Dear colleague,

You asked where a new layer of a nanowire starts under its catalyst droplet: in the interior of the liquid--solid interface, or at the triple line where vapour, liquid and solid meet. The answer is a comparison of edge energies, which the five problems below build up and then apply to InP under liquid In.

\textbf{Premises and conventions.} The wire is a vertical cylinder of radius $r$ with a flat top facet. The droplet covers this facet and is a spherical cap of radius $R$, so gravity is left out. The contact angle $\beta$ is measured inside the liquid, from the top facet to the liquid surface, with $0<\beta<\pi$. A nucleus is a flat island of height $h$, area $A$ and perimeter $P$, with vertical edges. Where it touches the triple line, its edge is flush with the wire sidewall. The energies per unit area are $g_{SV}$ for the vertical solid edge against vapour, $g_{SL}$ for the same edge against liquid, and $g_{LV}$ for the liquid surface. I keep terms of first order in $h$.

\section*{Problem 1. What the liquid surface gains}

A nucleus lifts the triple line by $h$ along a length $\ell$. Let $\Delta V$ be the change in the total volume of nucleus plus liquid. Find the change $\Delta S$ of the liquid--vapour area.

\textbf{Solution.} First lift the whole triple line. A cap of height $c$ on a circle of radius $r$ has area and volume
\begin{equation}
S=\pi(r^2+c^2),\qquad V=\frac{\pi c\,(3r^2+c^2)}{6}.
\end{equation}
Differentiating both with respect to $c$ at fixed $r$ gives
\begin{equation}
\frac{dS}{dV}=\frac{2\pi c}{\pi(r^2+c^2)/2}=\frac{4c}{r^2+c^2}=\frac{2}{R},
\end{equation}
because $R=(r^2+c^2)/(2c)$. After the lift, the cap starts at height $h$. The cylinder below that height holds the volume $\pi r^2h$, so the cap volume changes by $\Delta V-\pi r^2h$. With $r=R\sin\beta$,
\begin{equation}
\Delta S=\frac{2}{R}\left(\Delta V-\pi r^2h\right)=\frac{2\Delta V}{R}-2\pi r\,h\sin\beta .
\end{equation}
Now lift a part of the line. To first order, the equilibrium area is linear in $\Delta V$ and in the height profile along the line. By rotational symmetry each element of the line carries the same weight. The full circle of length $2\pi r$ fixes this weight at $-\sin\beta$, so
\begin{equation}
\Delta S=\frac{2\Delta V}{R}-\ell h\sin\beta .
\label{eq:area}
\end{equation}
For a nucleus in the interior, $\ell=0$ and the first term remains.

\section*{Problem 2. The cost of an edge at the triple line}

Compare two nuclei of the same outline and stacking, one in the interior and one with a length $\ell$ of its perimeter at the triple line. Which has the lower free energy?

\textbf{Solution.} Both nuclei consume the same material and have the same $\Delta V$. The crystallisation energy and the capillary term $2g_{LV}\Delta V/R$ are therefore common to both. I collect them in $-\varphi hA$, where $\varphi>0$ is the net driving force per unit volume of solid. The top of the nucleus replaces an equal area of the same facet under liquid and adds nothing. Any energy of the interface below the nucleus is proportional to $A$ and is also included in $\varphi$. The vertical edges and the second term of \eqref{eq:area} remain:
\begin{equation}
\Delta G=-\varphi hA+h\left[(P-\ell)\,g_{SL}+\ell\,g_w\right],
\qquad g_w=g_{SV}-g_{LV}\sin\beta .
\label{eq:dg}
\end{equation}
The free energy at the triple line minus that in the interior is $h\ell\,(g_w-g_{SL})$. For equal outlines the triple line is favoured when
\begin{equation}
g_{SV}-g_{LV}\sin\beta<g_{SL}.
\label{eq:glas}
\end{equation}
This is the Glas criterion for a vertical sidewall.

\section*{Problem 3. Does the criterion survive when the shape adjusts?}

Let each nucleus take its best outline. Assume that $g_{SL}$ is the same for all edge directions, that the nucleus is small enough against $r$ for the triple line to count as straight, and that $g_w>-g_{SL}$. Compare the nucleation barriers.

\textbf{Solution.} For a given contact length and area, the shortest free edge is a circular arc (Dido's theorem). Let the arc have radius $\rho$ and meet the triple line at the angle $\theta$ inside the nucleus. Then the arc length is $2\rho\theta$, the contact length is $\ell=2\rho\sin\theta$, and the area is $A=\rho^2D$, with
\begin{equation}
D=\theta-\sin\theta\cos\theta,\qquad N=\theta\,g_{SL}+\sin\theta\,g_w .
\end{equation}
The edge energy is $2h\rho N=hk\sqrt{A}$ with $k^2=4N^2/D$. The free energy $-\varphi hA+hk\sqrt A$ has its maximum at $\sqrt A=k/(2\varphi)$, which gives the barrier
\begin{equation}
\Delta G^*=\frac{hk^2}{4\varphi}.
\end{equation}
The best shape therefore has the smallest $k^2$. Since $dD/d\theta=2\sin^2\theta$,
\begin{equation}
\frac{d}{d\theta}\frac{N^2}{D}=\frac{2N}{D^2}\,(\theta\cos\theta-\sin\theta)\,(g_{SL}\cos\theta+g_w).
\label{eq:slope}
\end{equation}
For $0<\theta<\pi$ we have $N>g_{SL}(\theta-\sin\theta)>0$. The first bracket is negative, because it starts at zero and has the derivative $-\theta\sin\theta$. The last bracket then decides between two cases.

\emph{Case $g_w<g_{SL}$.} The bracket changes from positive to negative at $\theta_0$, where
\begin{equation}
\cos\theta_0=-\frac{g_w}{g_{SL}} .
\end{equation}
This angle gives the minimum of $k^2$. There $N=g_{SL}D$, so $k^2=4g_{SL}^2D$. A full disc in the interior has $k^2=4\pi g_{SL}^2$. The ratio of the barriers is
\begin{equation}
f=\frac{\Delta G^*_{\rm line}}{\Delta G^*_{\rm interior}}=\frac{\theta_0-\sin\theta_0\cos\theta_0}{\pi}<1 .
\label{eq:f}
\end{equation}

\emph{Case $g_w\ge g_{SL}$.} The bracket is positive for all $\theta<\pi$, so $k^2$ falls until $\theta=\pi$. The nucleus then has no contact length, and the triple line offers no lower barrier than the interior.

Criterion \eqref{eq:glas} thus also decides which site has the lower barrier when the shapes are free. The ratio $f$ contains neither $h$ nor $\varphi$.

\section*{Problem 4. From energies to contact angles}

For which contact angles between $90^\circ$ and $140^\circ$ does the triple line win?

\textbf{Solution.} Divide \eqref{eq:glas} by $g_{LV}$ and define
\begin{equation}
q=\frac{g_{SV}-g_{SL}}{g_{LV}},\qquad\text{so that the criterion reads}\qquad \sin\beta>q .
\end{equation}
Over this range $\sin\beta$ falls steadily from 1 to 0.643. Three cases follow:
\begin{itemize}
\item If $q\ge1$, no angle in the range favours the triple line.
\item If $q<\sin 140^\circ$, every angle in the range does.
\item If $\sin 140^\circ\le q<1$, the angles from $90^\circ$ up to, but not including,
\begin{equation}
\beta_c=\pi-\arcsin q
\label{eq:bc}
\end{equation}
do.
\end{itemize}
A droplet that swells on a fixed top facet within this range raises $\beta$ and lowers $\sin\beta$. Its growth therefore works against nucleation at the triple line.

\section*{Problem 5. InP under liquid In}

Apply the result to an InP wire under an In droplet with contact angles from $90^\circ$ to $140^\circ$. Take a model with the assumed energies $g_{SV}=0.7$, $g_{SL}=0.3$ and $g_{LV}=0.5$~J/m$^2$, the same at all these angles.

\textbf{Solution.} The energies give $q=0.800$, which lies between $\sin 140^\circ$ and 1. The third case of Problem 4 applies, and \eqref{eq:bc} gives
\begin{equation}
\beta_c=126.9^\circ .
\end{equation}
The table lists the edge cost $g_w$ from \eqref{eq:dg} and the barrier of the best nucleus relative to that of the interior disc. Below $\beta_c$ this ratio is $f$ from \eqref{eq:f}; above $\beta_c$ the best nucleus is the interior disc itself, and the ratio is 1.

\begin{center}
\begin{tabular}{cccc}
$\beta$ (degrees) & $g_w$ (J/m$^2$) & relative barrier & favoured site\\
\hline
90 & 0.200 & 0.890 & triple line\\
110 & 0.230 & 0.935 & triple line\\
130 & 0.317 & 1 & interior\\
140 & 0.379 & 1 & interior
\end{tabular}
\end{center}

At $90^\circ$ the liquid surface returns its full $g_{LV}$ per unit area of new sidewall, and the edge at the triple line is at its cheapest. As the droplet bulges, the return shrinks with $\sin\beta$, and at $\beta_c$ the two edges cost the same.

At which contact angles is an edge at the triple line cheaper than one in the interior? The plot shows both edge costs against $\beta$, with the assumed energies held at $g_{SV}=0.7$, $g_{SL}=0.3$ and $g_{LV}=0.5$~J/m$^2$. The curve of $g_w$ rises through the constant level $g_{SL}$ at $\beta_c=126.9^\circ$, so the triple line has the cheaper edge to the left of this angle and the interior to the right.

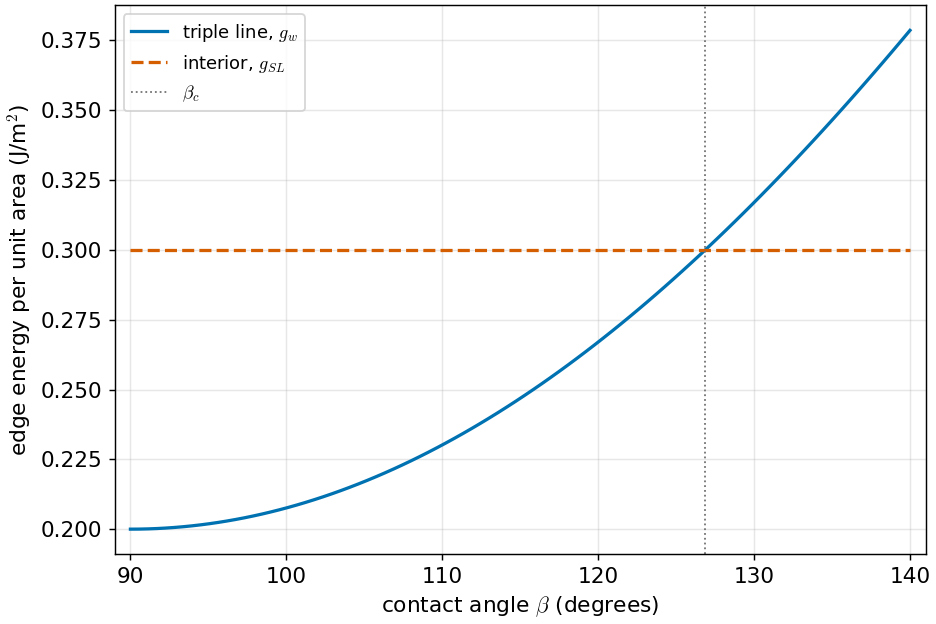

The numbers belong to the model, since they rest on the three assumed energies. For your own InP wires, the quantity to determine is $q$: put it into \eqref{eq:bc} and compare $\beta_c$ with the contact angle during growth. Under the premises above, an angle between $90^\circ$ and $\beta_c$ places the lower barrier at the triple line, and an angle between $\beta_c$ and $140^\circ$ places it in the interior.